Student: In selective epitaxy the silicon surface advances along its normal at a rate F. Why should anything but F limit my time step?

Lecturer: Because F depends on orientation. Work in two dimensions, with x along the substrate, y upward and time τ. Let φ ≤ 0 mark the crystal, and write p = ∇φ = |p|n, with normal n = (cos θ, sin θ) and tangent t = (−sin θ, cos θ). For a smooth positive F(θ), independent of position and time,

∂φ/∂τ + H(p) = 0,  H = |p|F(θ),

and at corners we take the viscosity solution. Since ∂|p|/∂p = n and ∂θ/∂p = t/|p|, the characteristic velocity is

v = ∂H/∂p = F n + F′ t,  |v| = √(F² + F′²),

where primes denote θ derivatives. Its components are v_x = F cos θ − F′ sin θ and v_y = F sin θ + F′ cos θ.

Student: Sliding a plane along itself changes nothing. Isn't F′t just a relabelling?

Lecturer: H does not contain position, so p is constant along a characteristic. A patch of given slope therefore travels at v, and the grid has to transport it.

Take the assumed model rate F = F₀(1 + ε cos mθ), with 0 ≤ ε < 1 and m a positive multiple of 4. Its maximum F_max = F₀(1 + ε) occurs along both axes. Add the oxide window's width L, the growth time T, the grid spacing h, the time step Δτ and a dissipation coefficient α, which is a speed. Eight quantities built from length and time leave six groups: ε, m, α/F₀, F₀Δτ/h, h/L and F₀T/L.

Student: Then start with small ε. How much do I lose by ignoring F′?

Lecturer: At fixed m,

F′/F = −mε sin mθ + O(ε²),
|v| = F + ½F₀m²ε² sin² mθ + O(ε³).

The sideways drift is of first order, the extra speed of second order.

Student: But F′ vanishes where F peaks. Can the largest speed exceed F_max at all?

Lecturer: Above a threshold it does. With c = cos mθ,

|v|²/F₀² = 1 + m²ε² + 2εc − (m² − 1)ε²c².

This parabola peaks at c = ε_c/ε, where ε_c = 1/(m² − 1). For ε ≤ ε_c the largest speed V is reached at c = 1, so V = F_max and your objection stands. For ε > ε_c the peak lies inside the range of c, and

V = mF₀√(ε² + ε_c),  V² − F_max² = F₀²(ε − ε_c)²/ε_c.

Just above threshold the excess is quadratic:

V − F_max ≈ F₀(ε − ε_c)²/[2ε_c(1 + ε_c)].

For ε² ≫ ε_c the tangential term dominates:

V ≈ mεF₀[1 + ε_c/(2ε²)].

For large m, then, the excess starts at ε ≈ 1/m² and takes over near ε = √ε_c ≈ 1/m. At fixed ε, once mε ≫ 1, V grows in proportion to m while F_max stays put.

Student: What happens at ε_c geometrically?

Lecturer: From n′ = t and t′ = −n we get

dv/dθ = (F + F″)t,  F + F″ = F₀[1 − (ε/ε_c) cos mθ].

The Hessian of H is (F + F″)t tᵀ/|p|, so H loses convexity above ε_c.

Student: You still haven't shown me a scheme.

Lecturer: Take Lax–Friedrichs on a square grid, with p from central differences and neighbours E, W, N, S:

φ_new = φ − Δτ H(p) + (αΔτ/2h)(φ_E + φ_W + φ_N + φ_S − 4φ).

The scheme is monotone when φ_new is nondecreasing in every old value. Its derivatives are Δτ(α ∓ v_x)/(2h) for E and W, Δτ(α ∓ v_y)/(2h) for N and S, and 1 − 2αΔτ/h for the centre. Monotonicity for all orientations thus requires

α ≥ α* = max over θ of |v_x| and |v_y|,  Δτ ≤ h/(2α).

Since V/√2 ≤ α* ≤ V, the choice α = V suffices.

For ε ≤ ε_c, α* = F_max, because v_x(0) = F_max = V. For ε > ε_c, the derivative dv_x/dθ = −(F + F″) sin θ is positive just above θ = 0, so α* > F_max. For m = 4, its zeros and the symmetry make α* the largest of F_max, |v_x(θ*)| and |v_y(θ*)|, with θ* = ¼ arccos(ε_c/ε).

Student: Suppose I keep α = F_max and give up monotonicity. Does anything actually grow?

Lecturer: Linearise about a plane front and add a ripple with phase advances a and b per cell along x and y. With λ = Δτ/h, each step multiplies it by

G = 1 − λα(2 − cos a − cos b) − iλ(v_x sin a + v_y sin b).

To second order in a and b,

|G|² = 1 − λα(a² + b²) + λ²(v_x a + v_y b)².

Long ripples with wave vector along v grow when λ|v|² > α. With your α = F_max and Δτ = h/(2F_max), some orientation meets this condition once V > √2 F_max. For m = 4 that means 14ε² − 4ε − 14/15 > 0, or

ε > ε_u = (1 + 8/√15)/7 = 0.438.

Student: Then why not take a huge α and a tiny step?

Lecturer: You pay in curvature error. Let φ be the signed distance from a smooth front of curvature κ, positive for a convex crystal, so that ∇∇φ = κ t tᵀ. The dissipation adds αhκ/2 to ∂φ/∂τ. The forward time difference omits (Δτ/2)∂²φ/∂τ² = (Δτ/2)v·(∇∇φ)v = ΔτF′²κ/2. To first order in hκ, at fixed α/F₀ and F₀Δτ/h, the front moves at

F − (κ/2)(αh − ΔτF′²).

As Δτ → 0 the lag tends to αhκ/2, which grows with α. For κ ∼ 1/L the relative error scales as h/L. The correction matches F at the radius (αh − ΔτF′²)/(2F), which marks the crossover to grid-dominated motion.

Student: And F₀T/L? The window hasn't entered your equation.

Lecturer: It enters through the seed |x| ≤ L/2, y = 0. Assume that the oxide is flat, level with the seed, and acts as a mirror plane. Take m = 4 and ε > ε_c. The distance from the seed is a convex initial φ, so Hopf's formula gives the crystal as the points obeying

x cos θ + y sin θ ≤ (L/2)|cos θ| + F(θ)T

for all θ. The height at the window's centre is therefore

y_c = min over 0 < θ ≤ π/2 of [(L/2) cos θ + F T]/sin θ.

At short times the minimum sits at θ = π/2, and y_c = F_max T without correction. This lasts until

T_c = L/(2u),  u = max over 0 < θ < π/2 of (F_max sin θ − F)/cos θ,

where u is positive because F + F″ < 0 at π/2. For T ≫ T_c, let w be the minimum of F/sin θ, reached at θ_w. To first order in L,

y_c ≈ wT + (L/2) cot θ_w.

The derivative of F/sin θ is −v_x/sin² θ, so the characteristic at θ_w rises vertically.

Student: Give me numbers for silicon beside the oxide.

Lecturer: They belong to the model, with assumed F₀ = 0.2 nm/s, ε = 0.5 and m = 4. Take L = 100 nm and h = 1 nm. This ε lies above all three crossovers: ε_c = 0.0667, √ε_c = 0.258 and ε_u = 0.438. The candidates for α and their steps h/(2α) are:

F_max = 0.300 nm/s, step 1.67 s
α* = 0.339 nm/s, step 1.47 s
V = 0.450 nm/s, step 1.11 s

The last two are monotone. The first gives λV²/α = 1.13, above 1, so long ripples with wave vector along v grow on a front with normal at θ* = 20.6°.

How far apart do the three candidates for α lie at other anisotropies? Plotted against ε at fixed F₀ = 0.2 nm/s and m = 4, they coincide up to ε_c = 0.0667 and then separate, with the monotonicity bound α* between F_max and V. At ε_u = 0.438, V crosses √2 F_max, and beyond that the choice α = F_max with Δτ = h/(2F_max) lets long ripples grow at some orientations.

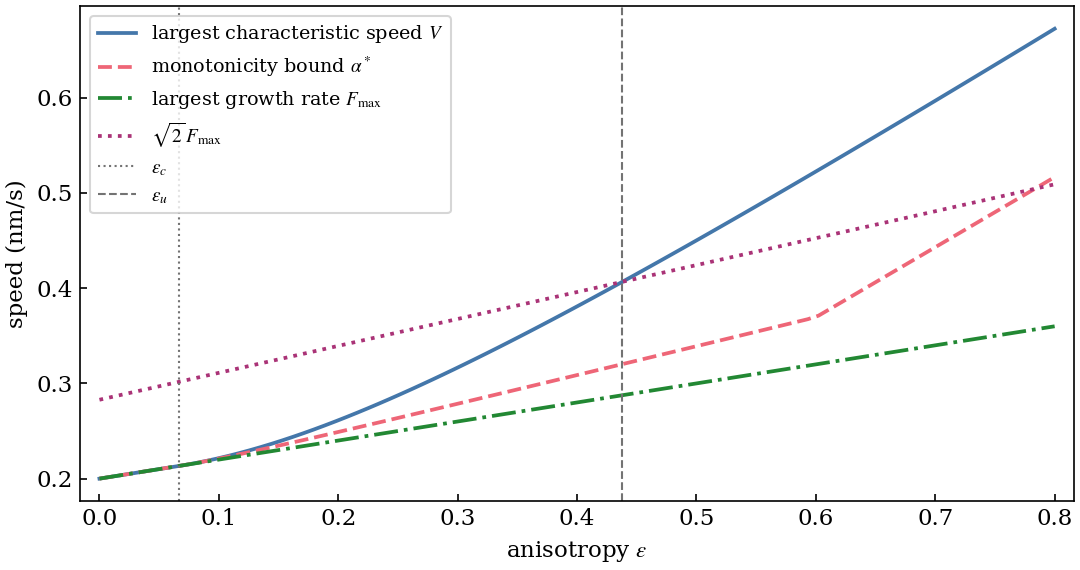

With α = α*, a front of radius L/2 facing the slow direction θ = π/4 lags by 3.39% at first order, and the crossover radius there is 1.70 nm.

The centre of the window rises at 0.300 nm/s until T_c = 228 s, when it stands 68.3 nm high. At long times it rises at w = 0.137 nm/s, with the offset (L/2) cot θ_w = 44.5 nm.